Dear colleague,

The grand potential of interacting fermions differs from that of a free reference system by a sum of connected diagrams. Stopping after the first term gives an upper bound, and minimising that bound gives thermal Hartree–Fock theory. I will derive this for you twice: first by counting diagrams and computing a curvature, then by copying the system and using Jensen's inequality. After setting out what each route assumes, I will evaluate the first term for the electron gas of a model doped semiconductor.

## Conventions and the claim

I take finitely many orthonormal spin orbitals, so that all operators are finite matrices. The chemical potential $\mu$ and $\beta=1/k_BT$ are fixed, with $0<\beta<\infty$. The Hermitian operator $K=H-\mu N$ is

$$K=\sum_{pq}(t_{pq}-\mu\delta_{pq})c_p^\dagger c_q+W,\qquad W=\frac14\sum_{pqrs}\langle pq\|rs\rangle\,c_p^\dagger c_q^\dagger c_sc_r .$$

Here $t$ is the one-body Hamiltonian and $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$. In the interaction matrix element $\langle pq|rs\rangle$, one particle goes from $r$ to $p$ and the other from $s$ to $q$. The grand potential is $\Omega=-\beta^{-1}\ln Z$, with $Z=\mathrm{Tr}\,e^{-\beta K}$.

You may choose any Hermitian one-body matrix $h$ as the reference. In its eigenbasis, with eigenvalues $\varepsilon_p$ and $\xi_p=\varepsilon_p-\mu$, I split $K=K_0+V$ as

$$K_0=\sum_p\xi_pc_p^\dagger c_p,\qquad V=W+\sum_{pq}(t-h)_{pq}c_p^\dagger c_q .$$

The subscript 0 marks quantities and averages in the ensemble of $K_0$, whose occupations are $f_p=1/(e^{\beta\xi_p}+1)$. Imaginary time $\tau$ has the dimension of inverse energy, $V(\tau)=e^{\tau K_0}Ve^{-\tau K_0}$, and $\mathcal T$ puts later times to the left, with a minus sign for each exchange of fermion operators.

The claim has four parts. The first is the linked-cluster theorem, an identity between power series in the strength of $V$:

$$\Omega-\Omega_0=-\frac1\beta\sum_{n=1}^\infty\frac{(-1)^n}{n!}C_n,\qquad C_n=\int_0^\beta d\tau_1\cdots d\tau_n\,\langle\mathcal T\,V(\tau_1)\cdots V(\tau_n)\rangle_{0,\mathrm{conn}} .\tag{1}$$

The second is the value of its first term, in which the last sum vanishes for $h=t$:

$$\langle V\rangle_0=\frac12\sum_{pq}\langle pq\|pq\rangle f_pf_q+\sum_p(t_{pp}-\varepsilon_p)f_p .\tag{2}$$

The third is the Peierls–Bogoliubov bound,

$$\Omega\le\Phi[h]\equiv\Omega_0+\langle V\rangle_0 .\tag{3}$$

The fourth is that an $h$ which minimises $\Phi$ obeys the thermal Hartree–Fock equation,

$$h=t+\Sigma,\qquad \Sigma_{pr}=\sum_q\langle pq\|rq\rangle f_q .\tag{4}$$

Both routes start from one expansion. Put $K_\lambda=K_0+\lambda V$, with partition function $Z(\lambda)$. The operator $S(\tau)=e^{\tau K_0}e^{-\tau K_\lambda}$ obeys $dS/d\tau=-\lambda V(\tau)S$ with $S(0)=1$. Iterating this equation and using $Z(\lambda)/Z_0=\langle S(\beta)\rangle_0$ gives

$$\frac{Z(\lambda)}{Z_0}=\sum_{n=0}^\infty\frac{(-\lambda)^n}{n!}M_n,\qquad M_n=\int_0^\beta d\tau_1\cdots d\tau_n\,\langle\mathcal T\,V(\tau_1)\cdots V(\tau_n)\rangle_0 ,\tag{5}$$

with $M_0=1$. The factor $1/n!$ compensates for the $n!$ orderings of the times. This step makes no use of the form of $K_0$.

The word "connected" is defined through Wick's theorem. For a quadratic $K_0$, the average in (5) is the signed sum over all complete pairings of the fermion operators, each pair contributing

$$\langle\mathcal T\,c_p(\tau)c_q^\dagger(\tau')\rangle_0=\delta_{pq}\,e^{-\xi_p(\tau-\tau')}\times\begin{cases}1-f_p,&\tau>\tau',\\-f_p,&\tau\le\tau'.\end{cases}$$

The equal-time value reflects the creation operators standing to the left in $V$. A diagram is one such pairing, with each $V(\tau_i)$ a labelled vertex and each pair a line. It is connected if lines lead from every vertex to every other, and $C_n$ is the time-integrated sum of the connected diagrams with $n$ vertices.

## First route: counting and curvature

**The series.** Every diagram falls into connected pieces in one way. A vertex contains an even number of fermion operators, so I can move the vertices of each piece together without a change of sign. No line joins different pieces, so the time integrals separate, and the value of the diagram is the product of the values of its pieces.

Suppose there are $m_k$ pieces with $k$ vertices, so that $\sum_kkm_k=n$. The number of ways to divide $n$ labelled vertices into such groups is $n!/\prod_k(k!)^{m_k}m_k!$, because neither reordering within a group nor exchanging groups of equal size gives a new division. Summing the connected pairings within a group gives $C_k$. Hence

$$\frac{M_n}{n!}=\sum_{\{m_k\}:\ \sum_k km_k=n}\ \prod_k\frac1{m_k!}\left(\frac{C_k}{k!}\right)^{m_k}.$$

When I multiply by $(-\lambda)^n$ and sum over $n$, the constraint disappears and each $m_k$ runs freely:

$$\frac{Z(\lambda)}{Z_0}=\prod_{k\ge1}\sum_{m=0}^\infty\frac1{m!}\left[\frac{(-\lambda)^kC_k}{k!}\right]^m=\exp\sum_{k\ge1}\frac{(-\lambda)^kC_k}{k!}.$$

Taking $-\beta^{-1}$ times the logarithm and setting $\lambda=1$ gives (1).

**The first term.** A diagram with one vertex is connected, and its value does not depend on time. Thus $C_1=\beta\langle V\rangle_0$, and the first term of (1) is $\langle V\rangle_0$. Wick's theorem gives

$$\langle c_p^\dagger c_q^\dagger c_sc_r\rangle_0=f_pf_q(\delta_{pr}\delta_{qs}-\delta_{ps}\delta_{qr}).$$

Since $\langle pq\|qp\rangle=-\langle pq\|pq\rangle$, the two pairings contribute equally and turn the factor $1/4$ in $W$ into $1/2$. The one-body part follows from $\langle c_p^\dagger c_q\rangle_0=f_p\delta_{pq}$, which completes (2).

**The bound.** Because (5) holds for any reference, I can expand about $K_\lambda$ itself. Let $K_\lambda$ have eigenstates $a$, eigenvalues $E_a$ and thermal weights $w_a$. With the moments taken in this ensemble, the first two orders of the logarithm give $\Omega'(\lambda)=M_1/\beta=\langle V\rangle_\lambda$ and $\Omega''(\lambda)=-(M_2-M_1^2)/\beta$.

Put $\tilde V=V-\langle V\rangle_\lambda$ and $G(\tau)=\langle\tilde V(\tau)\tilde V(0)\rangle_\lambda$, with the time dependence now generated by $K_\lambda$. Cyclicity of the trace gives $G(\tau)=G(\beta-\tau)$, so

$$M_2-M_1^2=2\int_0^\beta(\beta-\tau)G(\tau)\,d\tau=\beta\int_0^\beta G(\tau)\,d\tau .$$

Inserting $G(\tau)=\sum_{ab}w_ae^{\tau(E_a-E_b)}|\tilde V_{ab}|^2$ and integrating, I find

$$\Omega''(\lambda)=-\sum_{ab}|\tilde V_{ab}|^2\,\frac{w_a-w_b}{E_b-E_a}\le0 .\tag{6}$$

The quotient is positive because the lower level has the larger weight; for $E_a=E_b$ it stands for $\beta w_a$. Taylor's formula with integral remainder now reads

$$\Omega=\Omega_0+\langle V\rangle_0+\int_0^1(1-\lambda)\,\Omega''(\lambda)\,d\lambda .\tag{7}$$

The integral is not positive, which proves (3).

**The minimum.** In a fixed orbital basis, define the one-body density matrix $\gamma_{pq}=\langle c_q^\dagger c_p\rangle_0$ and the mean field $\Sigma_{pr}=\sum_{qs}\langle pq\|rs\rangle\gamma_{sq}$, which reduces to that of (4) in the eigenbasis of $h$. With tr the trace over orbitals,

$$\Phi=\Omega_0+\mathrm{tr}[(t-h)\gamma]+\tfrac12\,\mathrm{tr}[\Sigma\gamma].$$

Now change $h$ by $\delta h$. The formula for $\Omega'$ gives $\delta\Omega_0=\mathrm{tr}[\gamma\,\delta h]$, which cancels the explicit variation of $h$ in the second term. The last term is a symmetric quadratic form in $\gamma$, so

$$\delta\Phi=\mathrm{tr}[(t+\Sigma-h)\,\delta\gamma].$$

In the eigenbasis of $h$, first-order perturbation theory gives $\delta\gamma_{pq}=\delta h_{pq}(f_p-f_q)/(\varepsilon_p-\varepsilon_q)$. For equal energies the quotient stands for $-\beta f_p(1-f_p)$. It is nonzero at finite $\beta$, so $\delta\gamma$ can be any Hermitian matrix. Stationarity therefore requires $h=t+\Sigma$, which is (4).

## Second route: replicas and Jensen's inequality

**The series.** Take $R$ copies of the system, treated as $R$ fermion species that do not interact with one another. Their partition function is $Z(\lambda)^R$, and their perturbation is $V_1+\dots+V_R$. For small $\lambda$,

$$\left[\frac{Z(\lambda)}{Z_0}\right]^R=1+R\ln\frac{Z(\lambda)}{Z_0}+\frac{R^2}{2}\ln^2\frac{Z(\lambda)}{Z_0}+\cdots .$$

The logarithm vanishes at $\lambda=0$, so the coefficient of each power of $\lambda$ is a polynomial in $R$. Its term linear in $R$ is the corresponding coefficient of $\ln[Z(\lambda)/Z_0]$. A polynomial is fixed by its values at the positive integers, so I can find that term by calculating with whole numbers of copies.

Apply (5) to the copied system and call its moments $M_n^{(R)}$. Each of the $n$ factors of the perturbation carries a copy label. Collecting factors with equal labels defines a partition $\mathcal P$ of $\{1,\dots,n\}$ into $k$ blocks $B$, of sizes $|B|$. Distinct labels can be given to these blocks in $R(R-1)\cdots(R-k+1)$ ways. Perturbations of different copies commute and are statistically independent in the reference ensemble, so

$$M_n^{(R)}=\sum_{\mathcal P}R(R-1)\cdots(R-k+1)\prod_{B\in\mathcal P}M_{|B|}.$$

The coefficient of $R$ in the product $R(R-1)\cdots(R-k+1)$ is $(-1)^{k-1}(k-1)!$. Therefore

$$\ln\frac{Z(\lambda)}{Z_0}=\sum_{n\ge1}\frac{(-\lambda)^n}{n!}\kappa_n,\qquad\kappa_n=\sum_{\mathcal P}(-1)^{k-1}(k-1)!\prod_{B\in\mathcal P}M_{|B|}.\tag{8}$$

The $\kappa_n$ are the cumulants: $\kappa_1=M_1$, $\kappa_2=M_2-M_1^2$, $\kappa_3=M_3-3M_2M_1+2M_1^3$, and so on.

To identify them, evaluate $M_n^{(R)}$ with Wick's theorem. All operators of a vertex belong to one copy, and a line joins operators of the same copy. Each connected piece thus carries one label, which is summed freely. A diagram with $\ell$ pieces equals $R^\ell$ times its value for a single copy. The term linear in $R$ consists of the diagrams with $\ell=1$, so $\kappa_n=C_n$, and (8) becomes (1).

**The first term.** Use the eigenstates $|\nu\rangle$ of $K_0$, specified by occupations $n_p=0$ or $1$. A term of $W$ has a diagonal element when it refills the two orbitals that it empties, that is, for $(r,s)=(p,q)$ or $(q,p)$. Adding the two cases gives

$$V_\nu\equiv\langle\nu|V|\nu\rangle=\frac12\sum_{pq}\langle pq\|pq\rangle n_pn_q+\sum_p(t_{pp}-\varepsilon_p)n_p .$$

The probability of the state is a product over orbitals,

$$P_\nu=\frac{e^{-\beta\sum_p\xi_pn_p}}{Z_0}=\prod_pf_p^{n_p}(1-f_p)^{1-n_p}.$$

Different occupations are therefore independent, and $n_pn_q$ averages to $f_pf_q$ for $p\ne q$. The terms with $p=q$ vanish by antisymmetry. Thus $\kappa_1/\beta=\sum_\nu P_\nu V_\nu$ is the expression (2).

**The bound.** Jensen's inequality states that the mean of a convex function is at least the function of the mean. Let $|a\rangle$ now denote the eigenstates of the full $K$. For a fixed $\nu$, the numbers $|\langle a|\nu\rangle|^2$ are probabilities, so

$$\langle\nu|e^{-\beta K}|\nu\rangle=\sum_a|\langle a|\nu\rangle|^2e^{-\beta E_a}\ge e^{-\beta\langle\nu|K|\nu\rangle}.$$

Sum over $\nu$, use $\langle\nu|K|\nu\rangle=\sum_p\xi_pn_p+V_\nu$, and apply Jensen's inequality again, this time with the probabilities $P_\nu$:

$$Z\ge Z_0\sum_\nu P_\nu e^{-\beta V_\nu}\ge Z_0\,e^{-\beta\langle V\rangle_0}.\tag{9}$$

Taking $-\beta^{-1}$ times the logarithm reverses the inequalities and gives (3).

**The minimum.** Choosing $h$ is equivalent to choosing orthonormal orbitals and occupations $0<f_p<1$. For each orbital,

$$-\beta^{-1}\ln(1+e^{-\beta\xi_p})=\xi_pf_p+\beta^{-1}[f_p\ln f_p+(1-f_p)\ln(1-f_p)].$$

The left side sums to $\Omega_0$. Adding (2) removes the trial energies:

$$\Phi=\sum_p(t_{pp}-\mu)f_p+\frac12\sum_{pq}\langle pq\|pq\rangle f_pf_q+\frac1\beta\sum_p[f_p\ln f_p+(1-f_p)\ln(1-f_p)].$$

This function is continuous on the compact set of orthonormal bases and occupations $0\le f_p\le1$, so it has a minimum. Its derivative with respect to an occupation is

$$\frac{\partial\Phi}{\partial f_p}=(t+\Sigma)_{pp}-\mu+\frac1\beta\ln\frac{f_p}{1-f_p}.$$

The derivative tends to $-\infty$ at $f_p=0$ and to $+\infty$ at $f_p=1$, so the minimum lies between them. Setting it to zero gives $\varepsilon_p=(t+\Sigma)_{pp}$.

Next rotate two orbitals by a small complex amount $\zeta$, with $\varphi_p\to\varphi_p+\zeta\varphi_q$ and $\varphi_q\to\varphi_q-\zeta^*\varphi_p$. To first order,

$$\delta\Phi=2(f_p-f_q)\,\mathrm{Re}\,[\zeta\,(t+\Sigma)_{pq}].$$

At the minimum, $(t+\Sigma)_{pq}$ must therefore vanish between orbitals of different occupation. Among orbitals of equal occupation a rotation leaves $\Phi$ and the mean-field operator unchanged, and I use this freedom to diagonalise $t+\Sigma$ there. Then $t+\Sigma$ is diagonal with entries $\varepsilon_p$, which is (4).

## What each route assumes

**Both routes** assume grand-canonical equilibrium at nonzero temperature and a finite set of orbitals, and both use the expansion (5) to reach the series. Neither shows that (4) has a unique solution. If you find several, each gives a valid bound, and the one with the lowest $\Phi$ gives the best.

**The first route** uses Wick's theorem from the start of the counting, so its proof of the series needs a quadratic $K_0$ and vertices that are even in the fermion operators. Its proof of the bound needs Hermitian $K_0$ and $V$, which make the energies real and the weights positive. It also needs $\Omega(\lambda)$ to be twice differentiable along the whole path $0\le\lambda\le1$. Finite matrices ensure this, since $Z(\lambda)$ is then analytic and positive for real $\lambda$. In return, (6) and (7) tell you the gap between $\Phi$ and $\Omega$: it is strictly positive unless $V$ is a multiple of the identity. The last step needs an invertible response of $\gamma$ to $h$ and yields a necessary condition for a minimum.

**The second route** reaches the cumulant series (8) for any $K_0$, quadratic or not. It needs independent copies and the polynomial dependence on $R$ at each order. Wick's theorem enters afterwards, to identify cumulants with connected diagrams. The first term rests on the independence of the occupations. The bound rests on Hermiticity and the convexity of the exponential, with no path in $\lambda$ and no derivative. In return, (9) gives you an intermediate bound between $\Omega$ and $\Phi$, and the compactness argument shows that a best reference exists.

**Summing the series** takes a further premise on either route. For finite matrices $Z(\lambda)$ is an entire function, so the series for its logarithm converges up to the nearest complex zero of $Z(\lambda)$. Equation (1) converges if that zero lies outside the unit circle and diverges if it lies inside. Neither proof of the bound uses this premise.

You can see the distinction on one site with two spin states of equal reference occupation $f$ and $V=Un_\uparrow n_\downarrow$, with $U>0$. Here

$$\frac{Z(\lambda)}{Z_0}=1+f^2(e^{-\beta\lambda U}-1).$$

At second order, two connected diagrams link the vertices through one spin and contribute $f^3(1-f)$ each. A third links them through both spins and contributes $f^2(1-f)^2$. Their sum gives $C_2=(\beta U)^2f^2(1-f^2)$, which equals the cumulant $\kappa_2$ of this partition function.

The nearest zeros lie at $\beta\lambda U=-\ln(f^{-2}-1)\pm i\pi$. For $f=1/2$, the series therefore diverges when $\beta U$ exceeds 3.33. At an assumed $\beta U$ of 5 it diverges, yet the bound holds: $\beta(\Omega-\Omega_0)$ is 0.285, below the first-order value of 1.25.

The first-order line stays above the exact $\beta(\Omega-\Omega_0)$ on both sides of the radius of convergence, as you can see in the plot against $\beta U$ for this site at $f=1/2$. I have added the sums of (1) through second and eighth order. The eighth-order sum follows the exact curve further than the second-order one, but falls away steeply beyond $\beta U$ of 3.33.

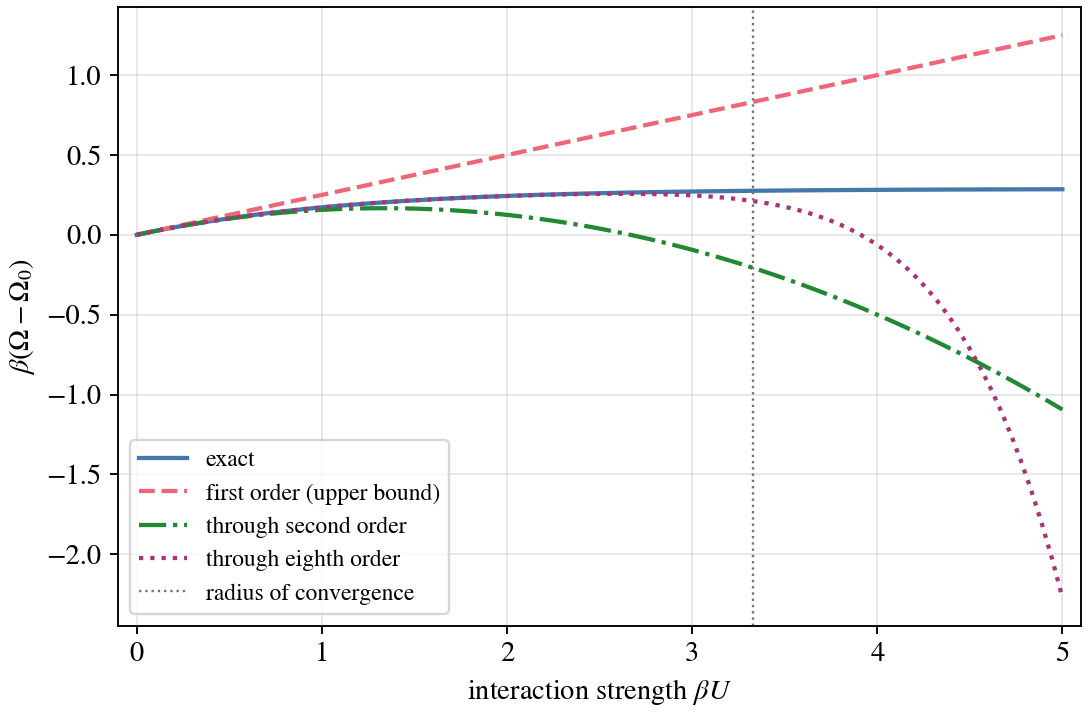

## Exchange in a model doped semiconductor

I model the conduction electrons as jellium: one parabolic band with two spin states and energies $\hbar^2k^2/2m^*$, in a periodic box of volume $\mathcal V$. The interaction is $v(q)=4\pi e_s^2/q^2$, where $e_s^2=e^2/4\pi\epsilon_0\epsilon_r$ in SI units. The donors form a uniform neutralising background, which removes the $q=0$ component. I send the plane-wave cutoff and then the volume to infinity, assuming that $\omega=\Omega/\mathcal V$ has a limit. That limit inherits the inequality (3).

Measure $\mu$ from the band edge, and put $\eta=\beta\mu$ and $k_T=\sqrt{2m^*k_BT}/\hbar$. I use the Fermi integrals

$$\mathcal F_j(\eta)=\frac1{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{e^{x-\eta}+1},\qquad\mathcal F_j'=\mathcal F_{j-1}.$$

For $h=t$, the reference gas has density $n_0=N_c\mathcal F_{1/2}(\eta)$ and grand potential per volume $\omega_0=-N_ck_BT\,\mathcal F_{3/2}(\eta)$, with $N_c=k_T^3/4\pi^{3/2}$.

The direct term in (2) is absent because it carries $q=0$. The exchange term is $-v(|\mathbf k-\mathbf k'|)/\mathcal V$ for equal spins, and the spin sum cancels the factor $1/2$:

$$\omega_x=-\int\frac{d^3k}{(2\pi)^3}\frac{d^3k'}{(2\pi)^3}\,\frac{4\pi e_s^2}{|\mathbf k-\mathbf k'|^2}\,f_kf_{k'} .$$

The angular integrals of $|\mathbf k-\mathbf k'|^{-2}$ give $8\pi^2L/kk'$, where $L=\ln|(k+k')/(k-k')|$. With $u=k/k_T$ and $f(u)=1/(e^{u^2-\eta}+1)$,

$$\omega_x=-\frac{e_s^2k_T^4}{2\pi^3}J(\eta),\qquad J=\int_0^\infty\!\!\int_0^\infty uu'L\,f(u)f(u')\,du\,du' .$$

To reduce $J$, differentiate it with respect to $\eta$. The two occupation factors contribute equally, and $\partial f/\partial\eta=-(2u)^{-1}\partial f/\partial u$. Integrate by parts in $u$, using $L=0$ at $u=0$ and $\partial L/\partial u=2u'/(u'^2-u^2)$. The logarithmic singularity leaves a principal value:

$$\frac{dJ}{d\eta}=\mathrm{P}\!\!\int_0^\infty\!\!\int_0^\infty\frac{2u'^2}{u'^2-u^2}f(u)f(u')\,du\,du'=\left[\int_0^\infty f(u)\,du\right]^2=\frac\pi4\mathcal F_{-1/2}(\eta)^2 .$$

The middle step averages the kernel with its image under $u\leftrightarrow u'$, which gives 1. Since $J$ vanishes as $\eta\to-\infty$,

$$\omega\le\omega_0+\omega_x,\qquad\omega_x(\eta)=-\frac{e_s^2k_T^4}{8\pi^2}\int_{-\infty}^\eta\mathcal F_{-1/2}(y)^2\,dy .\tag{10}$$

As $\omega_x$ is negative, the interaction lowers the grand potential of this gas at fixed $\mu$, whatever the higher terms contribute. For $T\to0$ at fixed $n_0$, the integral of $f(u)$ approaches $\sqrt\eta$ and $J$ approaches $\eta^2/2$. Then $\omega_x/n_0\to-3e_s^2k_F/4\pi$, with $k_F=(3\pi^2n_0)^{1/3}$.

You can improve (10) by minimising over a restricted family of references, the rigidly shifted bands $h=t+\Delta$. With $\eta'=\eta-\beta\Delta$, equations (2) and (3) give

$$\frac{\Phi}{\mathcal V}=-N_ck_BT\,\mathcal F_{3/2}(\eta')-\Delta\,N_c\mathcal F_{1/2}(\eta')+\omega_x(\eta').$$

Its derivative with respect to $\eta'$ is $-\Delta N_c\mathcal F_{-1/2}(\eta')+d\omega_x/d\eta'$, which vanishes when

$$\Delta=-\frac{e_s^2k_T}{2\sqrt\pi}\,\mathcal F_{-1/2}(\eta-\beta\Delta).\tag{11}$$

For numbers I assume an effective mass of 0.1 electron masses, a relative permittivity of 12 and a reference density $n_0$ of 10¹⁸ cm⁻³, so the results belong to this model. At 300 K the reference density fixes $\eta$ at 0.669. Equation (11) then has a solution $\Delta$ of −9.15 meV, a local minimum of $\Phi$. All entries below refer to the same $\mu$ and are divided by the same $n_0$.

| Quantity | Value (meV) |
|---|---|
| Free gas, $\omega_0/n_0$ | -31.48 |
| Exchange term, $\omega_x/n_0$ | -4.34 |
| Upper bound on $\omega/n_0$, unshifted band | -35.82 |
| Upper bound on $\omega/n_0$, shifted band | -36.83 |

The shifted band gives the lower, and hence the better, bound. At zero temperature and the same reference density the exchange term is −8.86 meV per electron, so thermal occupation reduces it to a fraction 0.49 of that value.

If you hold the density fixed instead of $\mu$, the same term shifts the chemical potential. To first order in the interaction the density is $n=n_0(\mu)-\partial\omega_x/\partial\mu$. Keeping it constant requires

$$\delta\mu=\frac{\partial\omega_x/\partial\mu}{\partial n_0/\partial\mu}=-\frac{e_s^2k_T}{2\sqrt\pi}\,\mathcal F_{-1/2}(\eta),$$

which is −7.77 meV in the model. An inequality between two functions does not order their derivatives, so you should read $\delta\mu$ as a first-order result, while the last two entries of the table are bounds on the fully interacting model.